Appendix: Hanle curve of a diffusive spin channel from two nodes

**Premises and conventions**

A normal-metal wire of cross-section A and resistivity ρ runs along x without end in both directions. A magnetic injector sits at x = 0 and a magnetic detector at x = d > 0, both point-like along x and joined to the wire by tunnel barriers of spin polarisation P. Their magnetisations are parallel, point along e₁ and stay fixed when a field B is applied perpendicular to e₁. The coupling is weak: spin flow from the wire back into the contacts is set to zero.

For spins quantised along e₁, the spin voltage is half the difference of the up and down electrochemical potentials, expressed as voltages. Its components along e₁ and along a second axis e₂, perpendicular to both e₁ and B, form the complex number S = S₁ + iS₂. The sense of e₂ is chosen so that precession alone gives dS/dt = −iωS, with ω = gμ_B B/ħ. With diffusion constant D, isotropic spin lifetime τ and L = √(Dτ), the steady state away from the contacts obeys

L² S″ = q² S, q = √(1 + iωτ), Re q > 0.

Each spin direction carries half the conductivity, so the spin current (up minus down) is −(A/ρ) S′. A charge current I enters at the injector and leaves at the far left. It brings in the spin current PI. The detector draws no current and is read against a distant nonmagnetic contact on the right. No charge current flows at x > 0, so the detector voltage is P Re S(d), and the nonlocal resistance is R = P Re S(d)/I.

**The two-node model**

The unknowns are the two complex numbers S_a = S(0) and S_b = S(d). Let G = A/(ρL) and κ = qd/L. Between the nodes the diffusion equation gives

S(x) = [S_a sinh(q(d − x)/L) + S_b sinh(qx/L)]/sinh κ.

The spin current entering this segment at node a is therefore Gq(S_a coth κ − S_b/sinh κ), and the expression at node b follows by exchanging a and b. On each outer half-line S decays as exp(−q·distance/L), which draws the spin current GqS from its node. Spin-current balance at the nodes reads

Gq[(1 + coth κ) S_a − S_b/sinh κ] = PI
Gq[−S_a/sinh κ + (1 + coth κ) S_b] = 0.

The second line gives S_b = S_a/(sinh κ + cosh κ) = S_a exp(−κ). The bracket in the first line then becomes S_a[1 + (cosh κ − exp(−κ))/sinh κ] = S_a + S_a. Hence S_a = PI/(2Gq), and

R(B) = ½ (P²ρL/A) Re{exp[−(d/L)q]/q}.

Two nodes reproduce the continuous channel without discretisation error, because the segment and the half-lines enter through their exact solutions.

For ω ≥ 0 write q = a + ib, with a = √{[√(1 + ω²τ²) + 1]/2} and b = √{[√(1 + ω²τ²) − 1]/2}. Then

R(B) = ½ (P²ρL/A) exp(−ad/L) [a cos(bd/L) − b sin(bd/L)]/(a² + b²).

Reversing B replaces q by its complex conjugate and leaves R unchanged.

**Comparison with the general channel**

The same resistance follows without nodes by summing over arrival times. Spin injected at one instant spreads as a Gaussian, decays with lifetime τ and turns through the angle ωt:

R(B) = (P²ρD/A) ∫₀^∞ dt (4πDt)^(−1/2) exp(−d²/(4Dt) − t/τ) cos ωt.

The numerical comparison uses a model metal wire with oxide tunnel contacts, of width 100 nm, thickness 50 nm and contact distance d = 1000 nm. The assumed parameters are ρ = 3 × 10⁻⁸ Ω m, L = 500 nm, τ = 10 ps, P = 0.3 and g = 2. They give 1/G = 3 Ω. In the table, the third column comes from inverting the two-node matrix and the fourth from integrating over arrival times.

B (T) | ωτ | R, two nodes (mΩ) | R, arrival times (mΩ)
0 | 0 | 18.27 | 18.27
0.5 | 0.879 | 5.203 | 5.203
1 | 1.76 | −3.061 | −3.061

The two calculations agree at each field. At 1 T the signal is negative although the contacts are parallel.

The sign change follows from the phase of exp(−κ)/q. Its magnitude, bd/L + ½ arctan(ωτ), grows continuously from zero without bound as ω increases. The first zero of R therefore satisfies

bd/L + ½ arctan(ωτ) = π/2.

For the model wire this gives ωτ = 1.28 and B = 0.727 T.

The resistance falls from its maximum at B = 0 on both sides, changes sign at the first zero and then returns towards zero from below, and the three arrival-time values from the table lie on the two-node curve. Plotted is R(B) for the model wire, with d = 1000 nm, L = 500 nm and τ = 10 ps held fixed.

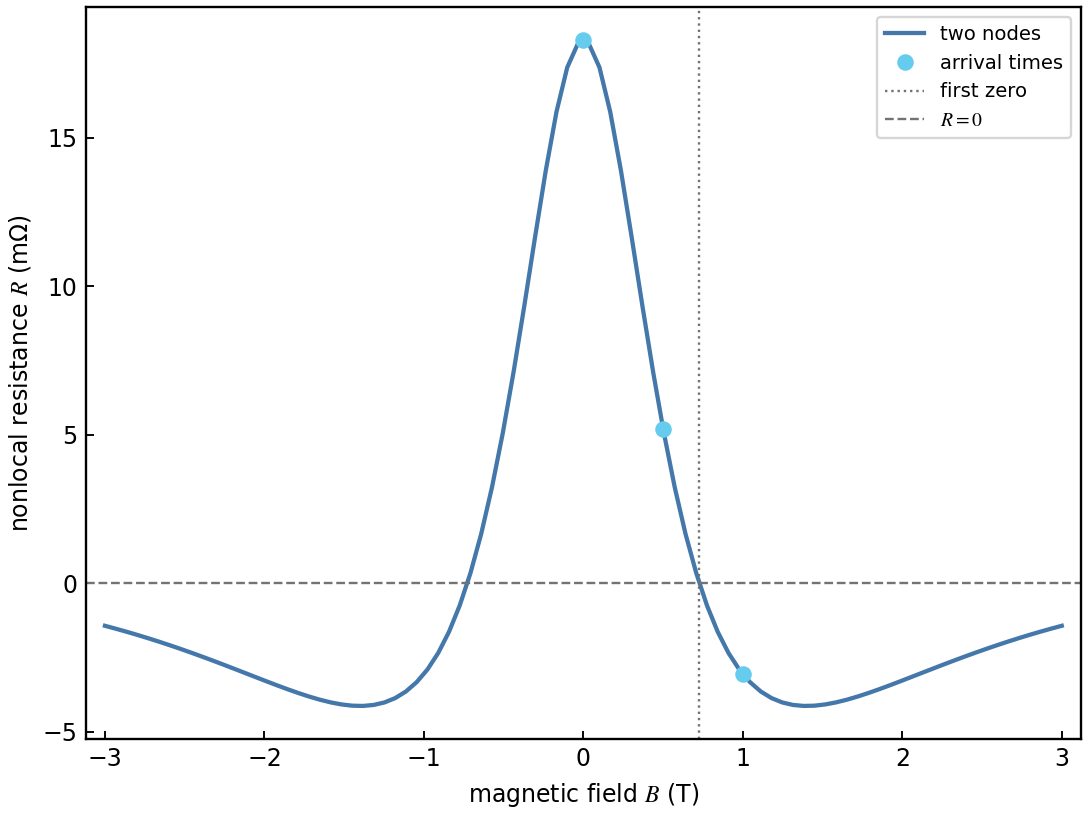

